Move the transverse-field Ising chain slightly off its critical field and the spin correlator $\langle X_0X_n\rangle$ has two possible fates: it levels off at $\langle X\rangle^2$ in the ferromagnet, or decays exponentially in the paramagnet. Uniform matrix product states with $8\times8$ matrices ($D=8$), optimized for the energy exactly at criticality, show the same two fates.

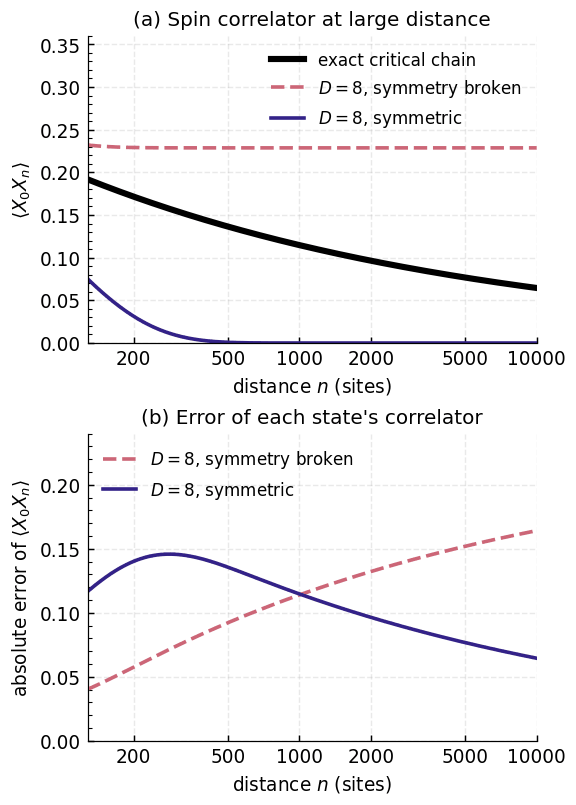

In panel (a), the dashed curve plays the ferromagnet and the blue one the paramagnet. What changes is the origin of the length scale. The Hamiltonian has none, and its exact correlator falls as $n^{-1/4}$; the finite matrices supply one. Beyond 128 sites, both approximate curves are continued with their slowest exponential alone.

Which state serves better depends on the distance. Find the crossing in panel (b), then go straight up to panel (a). There the blue curve has vanished, and the black one stands at half the height of the dashed plateau. One state misses the whole correlator, the other doubles it, so both are wrong by 100%.

**Nearer than the crossing**, the symmetry-broken state is the better choice: its false order stands in for correlations that really are still large.

**Farther out**, the symmetric state wins, but look at how. Its error curve in (b) has become the black curve of (a). The error shrinks because the true correlator does, and writing down zero would score equally well. What the state does get right is the limit: no long-range order.

The symmetric state was optimized within a more restricted family, so this is not a contest between the best of each kind. The crossing hardly depends on that, provided the symmetric correlator has died out by then. It lies where $n^{-1/4}$ has brought the exact curve down to $\langle X\rangle^2/2$. A state with half the plateau height would therefore push the crossing $2^4=16$ times farther out, to roughly 16,000 sites, beyond the right edge of the figure.